\section*{Charge transfer from n-type graphene into a MoS$_2$ monolayer}

Graphene whose work function $W_m$ is smaller than the electron affinity $\chi$ of a MoS$_2$ monolayer gives electrons to the monolayer. At zero temperature, and under the premises of Section 1, the areal density of transferred electrons is
\begin{equation}
n=\frac{D_2\,(\chi-W_m)}{1+e^2D_2d/\varepsilon}.
\label{eq:goal}
\end{equation}
Here $D_2$ is the density of states of the conduction band per area and energy, $d$ is the distance between the two sheets of charge, and $\varepsilon$ is the permittivity between them. The derivation joins three relations: one for band filling, one for the electrostatic energy step, and one for equilibrium. At each stop marked \textbf{Predict}, cover the lines below it and write down your answer before you read on.

\subsection*{1. Premises and conventions}

The $z$ axis is normal to the layers. A gate electrode lies at negative $z$, the graphene sheet at $z=0$ and the MoS$_2$ monolayer at $z=d$. An insulator separates the gate from the graphene. The elementary charge is $e>0$, so an electron carries $-e$. SI units are used, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the absolute permittivity of the gap. The premises are these.

\begin{enumerate}
\item The temperature is zero, and graphene and MoS$_2$ exchange electrons until they are in equilibrium.
\item All layers are uniform in the plane. The charges of graphene and MoS$_2$ lie in thin sheets at $z=0$ and $z=d$.
\item The monolayer is neutral when its valence band is full and its conduction band is empty. It has no donors, acceptors or interface states.
\item The density of states $D_2$, with spin and valleys counted, is constant from the conduction band edge $E_c$ up to the Fermi level.
\item The charge sheets shift the bands rigidly through their electrostatic potential. There is no other interface dipole.
\item The whole stack, gate included, is neutral, and the field above the monolayer is zero.
\item The gate charge is adjusted so that the electron density of the graphene, and with it $W_m$, keeps a fixed value.
\end{enumerate}

Let $\phi(z)$ be the electrostatic potential of the charge sheets. The local vacuum levels of the two layers, as energies of an electron, are
\begin{equation}
U_g=-e\phi(0),\qquad U_s=-e\phi(d),
\label{eq:vac}
\end{equation}
with one common zero of energy. The work function is the distance from the Fermi level of graphene up to $U_g$. The affinity is the distance from the band edge $E_c$ up to $U_s$. Hence
\begin{equation}
E_F=U_g-W_m,\qquad E_c=U_s-\chi .
\label{eq:levels}
\end{equation}

\subsection*{2. Filling the conduction band}

\textbf{Predict.} In a two-dimensional parabolic band, with which power of $E-E_c$ does the number of states below the energy $E$ grow?

The first power. To see this, let the band have effective mass $m^*$ and degeneracy $g$, the product of the spin and valley counts:
\begin{equation}
E=E_c+\frac{\hbar^2k^2}{2m^*}.
\label{eq:band}
\end{equation}
With periodic boundary conditions, each allowed wavevector takes up the area $(2\pi)^2/A$ in $k$ space, where $A$ is the area of the sample. A disc of radius $k$ therefore holds, per unit sample area,
\begin{equation}
N(E)=g\,\frac{\pi k^2}{(2\pi)^2}
=\frac{g\,m^*}{2\pi\hbar^2}\,(E-E_c)
\label{eq:count}
\end{equation}
states. The second form follows when $k^2$ is taken from \eqref{eq:band}. The derivative with respect to $E$ is the density of states,
\begin{equation}
D_2=\frac{dN}{dE}=\frac{g\,m^*}{2\pi\hbar^2},
\label{eq:dos}
\end{equation}
which does not depend on energy. A parabolic band thus satisfies premise 4.

At zero temperature the states below $E_F$ are full and those above it are empty. For $E_F>E_c$ the electron density is
\begin{equation}
n=\int_{E_c}^{E_F}D_2\,dE=D_2\,(E_F-E_c).
\label{eq:fill}
\end{equation}
For $E_F\le E_c$ the conduction band is empty and $n=0$. Read backwards, \eqref{eq:fill} says that $n$ electrons per area require the Fermi level to stand $n/D_2$ above the band edge.

\subsection*{3. The electrostatic energy step}

\textbf{Predict.} Electrons have moved into the monolayer. Does their charge raise or lower the MoS$_2$ band edge relative to the levels of graphene?

It raises the edge, because an electron in the monolayer is repelled by the electrons already there. Gauss's law gives the size of the shift. By premise 3 the monolayer has the areal charge $-en$. Place a flat box around it, with one face above the monolayer and one face in the gap. The field above is zero by premise 6. If $F$ is the $z$ component of the field in the gap, the outward flux of the displacement gives
\begin{equation}
0-\varepsilon F=-en
\quad\Longrightarrow\quad
F=\frac{en}{\varepsilon}.
\label{eq:field}
\end{equation}
The field points from the graphene to the negative monolayer. Since $F=-d\phi/dz$ is constant across the gap,
\begin{equation}
\phi(d)-\phi(0)=-Fd=-\frac{en\,d}{\varepsilon}.
\label{eq:phi}
\end{equation}
Multiplication by $-e$ turns this into the step of the local vacuum level:
\begin{equation}
U_s-U_g=\frac{e^2n\,d}{\varepsilon}.
\label{eq:step}
\end{equation}
The step is positive for $n>0$, as predicted. The box encloses neither the graphene nor the gate, so \eqref{eq:step} holds however the positive charge is shared between those two.

\subsection*{4. How the gate fixes the work function}

Let $W_0$ be the distance from the Dirac point of graphene up to its local vacuum level, taken as constant. In n-type graphene the Fermi level stands at the height $E_D>0$ above the Dirac point, so
\begin{equation}
W_m=W_0-E_D .
\label{eq:wm}
\end{equation}
Take the linear band $E_D=\hbar v_Fk_F$ with velocity $v_F$, two spins and two valleys. Counting states as in Section 2 gives the electron density relative to neutral graphene:
\begin{equation}
n_g=4\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{E_D^2}{\pi\hbar^2v_F^2}.
\label{eq:ng}
\end{equation}
If electrons left the graphene without being replaced, $n_g$ would fall, $E_D$ would fall with it, and $W_m$ would rise. A fixed $W_m$ therefore means a fixed $n_g$.

\textbf{Predict.} What areal charge must the gate carry when the graphene holds $n_g$ and the monolayer holds $n$?

The graphene has the charge $-en_g$ and the monolayer $-en$. Neutrality of the stack requires
\begin{equation}
\sigma_{\mathrm{gate}}=e\,(n+n_g).
\label{eq:gate}
\end{equation}
The gate thus balances the transferred electrons as well as those that dope the graphene. Its insulator blocks the exchange of electrons, so the Fermi level of the gate may differ from that of the graphene by the applied bias.

\subsection*{5. Equilibrium}

\textbf{Predict.} Which level is common to graphene and MoS$_2$ in equilibrium: the vacuum level, the band edge or the Fermi level?

The Fermi level. If the two Fermi levels differed, moving an electron from the higher to the lower would reduce the energy, and the transfer would go on. The $E_F$ in \eqref{eq:fill} is therefore the $E_F$ in \eqref{eq:levels}. Subtracting the two relations in \eqref{eq:levels} gives
\begin{equation}
E_F-E_c=(\chi-W_m)-(U_s-U_g).
\label{eq:diff}
\end{equation}
Write $\Delta=\chi-W_m$ for the excess of the affinity over the work function, and insert \eqref{eq:step}:
\begin{equation}
E_F-E_c=\Delta-\frac{e^2n\,d}{\varepsilon}.
\label{eq:height}
\end{equation}
Before any transfer the Fermi level of graphene stands $\Delta$ above the band edge. Each transferred electron raises the edge and reduces this height.

\subsection*{6. Solving for the density}

\textbf{Predict.} The density depends on the height $E_F-E_c$, and the height depends on the density. Is an iteration needed?

No, because both relations are linear while the band is occupied. Put \eqref{eq:height} into \eqref{eq:fill}:
\begin{equation}
n=D_2\left(\Delta-\frac{e^2n\,d}{\varepsilon}\right).
\label{eq:self}
\end{equation}
Collect the terms in $n$ on the left:
\begin{equation}
n\left(1+\frac{e^2D_2d}{\varepsilon}\right)=D_2\Delta .
\label{eq:collect}
\end{equation}
The bracket is positive, so division by it is allowed, and
\begin{equation}
n=\frac{D_2\,(\chi-W_m)}{1+\beta},\qquad
\beta=\frac{e^2D_2d}{\varepsilon}.
\label{eq:result}
\end{equation}
This is \eqref{eq:goal}. The number $\beta$ has no unit, since $e^2d/\varepsilon$ is an energy times an area and $D_2$ is the inverse of such a product.

It remains to check the assumption $E_F>E_c$ that was made in \eqref{eq:fill}. From \eqref{eq:result},
\begin{equation}
E_F-E_c=\frac{n}{D_2}=\frac{\Delta}{1+\beta},
\label{eq:check}
\end{equation}
which is positive for $\Delta>0$. The solution is consistent with its premise.

Could a second solution exist? With the empty band included, the condition reads
\begin{equation}
n=D_2\,\max\!\left(0,\;\Delta-\frac{e^2n\,d}{\varepsilon}\right).
\label{eq:max}
\end{equation}
As $n$ grows, the left side rises and the right side falls or stays constant. The two sides are therefore equal at one value of $n$ at most. For $\Delta>0$ that value is \eqref{eq:result}. For $\Delta\le0$ it is $n=0$, provided that the Fermi level remains above the valence band edge, so that no holes form.

\subsection*{7. Reading the result}

The excess $\Delta$ divides into two parts. One part fills the band, and the other is the electrostatic step:
\begin{equation}
\Delta=\underbrace{\frac{n}{D_2}}_{\text{filling}}
+\underbrace{\frac{e^2n\,d}{\varepsilon}}_{\text{step}} .
\label{eq:split}
\end{equation}
The ratio of the second part to the first is $\beta$. The filling takes the fraction $1/(1+\beta)$ of $\Delta$, and the step takes $\beta/(1+\beta)$.

\textbf{Predict.} What does $n$ become when $d$ tends to zero, and what when $D_2$ tends to infinity, with the other quantities held fixed?

Divide \eqref{eq:split} by $n\Delta$:
\begin{equation}
\frac1n=\frac{1}{D_2\Delta}+\frac{e^2d}{\varepsilon\Delta}.
\label{eq:series}
\end{equation}
For $d\to0$ the second term vanishes and $n\to D_2\Delta$: the band fills up to the original Fermi level of graphene. For $D_2\to\infty$ the first term vanishes and $n\to\varepsilon\Delta/(e^2d)$: the whole excess becomes an electrostatic step. For finite positive $d$ and $D_2$ both terms are positive, so $n$ is smaller than either limit.

Equation \eqref{eq:series} is also the rule for two capacitances in series. Multiplying it by $\Delta/e^2$ gives
\begin{equation}
\frac{1}{C}=\frac{1}{e^2D_2}+\frac{d}{\varepsilon},\qquad
en=C\,\frac{\Delta}{e},
\label{eq:cap}
\end{equation}
where $C$ is a capacitance per area. The term $e^2D_2$ is the quantum capacitance of the monolayer, and $\varepsilon/d$ is the geometric capacitance of the gap.

The response to a new setting of the graphene work function follows by differentiation at fixed $\chi$, $D_2$, $d$ and $\varepsilon$:
\begin{equation}
\frac{dn}{dW_m}=-\frac{D_2}{1+\beta}.
\label{eq:slope}
\end{equation}
A lower work function gives a larger density, at a constant rate as long as $W_m<\chi$.

\subsection*{8. Numerical illustration}

The model system is a MoS$_2$ monolayer on n-type graphene whose work function the gate holds at the given value $W_m=4.2\,\mathrm{eV}$. The other parameters of the model are assumed:

\begin{center}
\begin{tabular}{ll}
Assumed parameter & Value\\ \hline
affinity $\chi$ & $4.4\,\mathrm{eV}$\\
Dirac point to vacuum level, $W_0$ & $4.5\,\mathrm{eV}$\\
graphene velocity $v_F$ & $1000000\,\mathrm{m/s}$\\
effective mass ratio $m^*/m_e$ & $0.5$\\
degeneracy $g$ & $4$\\
charge separation $d$ & $0.5\,\mathrm{nm}$\\
relative permittivity $\varepsilon_r$ of the gap & $3$
\end{tabular}
\end{center}

The affinity exceeds the work function by $\Delta=0.200\,\mathrm{eV}$, so electrons enter the monolayer. From \eqref{eq:dos} the density of states is
\begin{equation}
D_2=4.18\,\mathrm{eV^{-1}\,nm^{-2}},
\end{equation}
and the definition in \eqref{eq:result} gives $\beta=12.6$.

\textbf{Predict.} Which part of $\Delta$ is larger, the filling or the electrostatic step?

Since $\beta$ exceeds one, the step is larger. The transferred density is
\begin{equation}
n=\frac{D_2\Delta}{1+\beta}=0.0614\,\mathrm{nm^{-2}} .
\end{equation}
The Fermi level stands $n/D_2=14.7\,\mathrm{meV}$ above the band edge, and the electrostatic step is $185\,\mathrm{meV}$. By \eqref{eq:split} the two add up to $\Delta$. Without the step, the density would be $D_2\Delta=0.835\,\mathrm{nm^{-2}}$, larger by the factor $1+\beta=13.6$.

The transferred density $n$ is plotted against the charge separation $d$, together with its two limits from Section 7, for fixed $\Delta=0.200\,\mathrm{eV}$, $D_2=4.18\,\mathrm{eV^{-1}\,nm^{-2}}$ and $\varepsilon_r=3$. The limits cross at $\beta=1$, which corresponds to $d=0.0397\,\mathrm{nm}$, and there $n$ is half of their common value. At the assumed separation of $0.5\,\mathrm{nm}$ the density lies close to the limit set by the electrostatic step, of which it reaches 92.6 per cent.

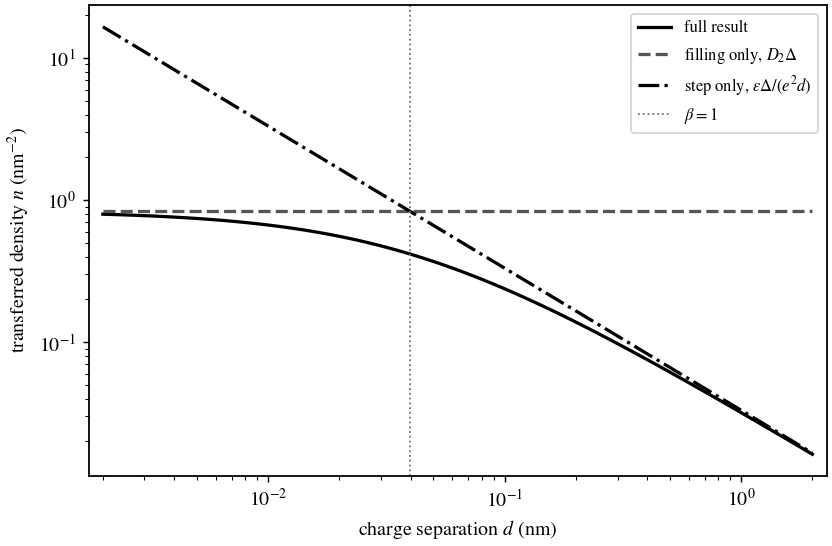

The graphene has $E_D=W_0-W_m=0.300\,\mathrm{eV}$, and \eqref{eq:ng} gives $n_g=0.0661\,\mathrm{nm^{-2}}$. To hold the work function, the gate carries the positive charge of $n+n_g=0.128$ elementary charges per $\mathrm{nm^2}$.

To express $n$ per unit cell, assume that the monolayer keeps the in-plane lattice constant of bulk 2H-MoS$_2$, $a=3.16\,\text{\AA}$ at 300 K (compiled value, arXiv:1605.07067). The hexagonal cell has the area $\sqrt3\,a^2/2$, so the model places $0.531$ per cent of an electron in each MoS$_2$ cell.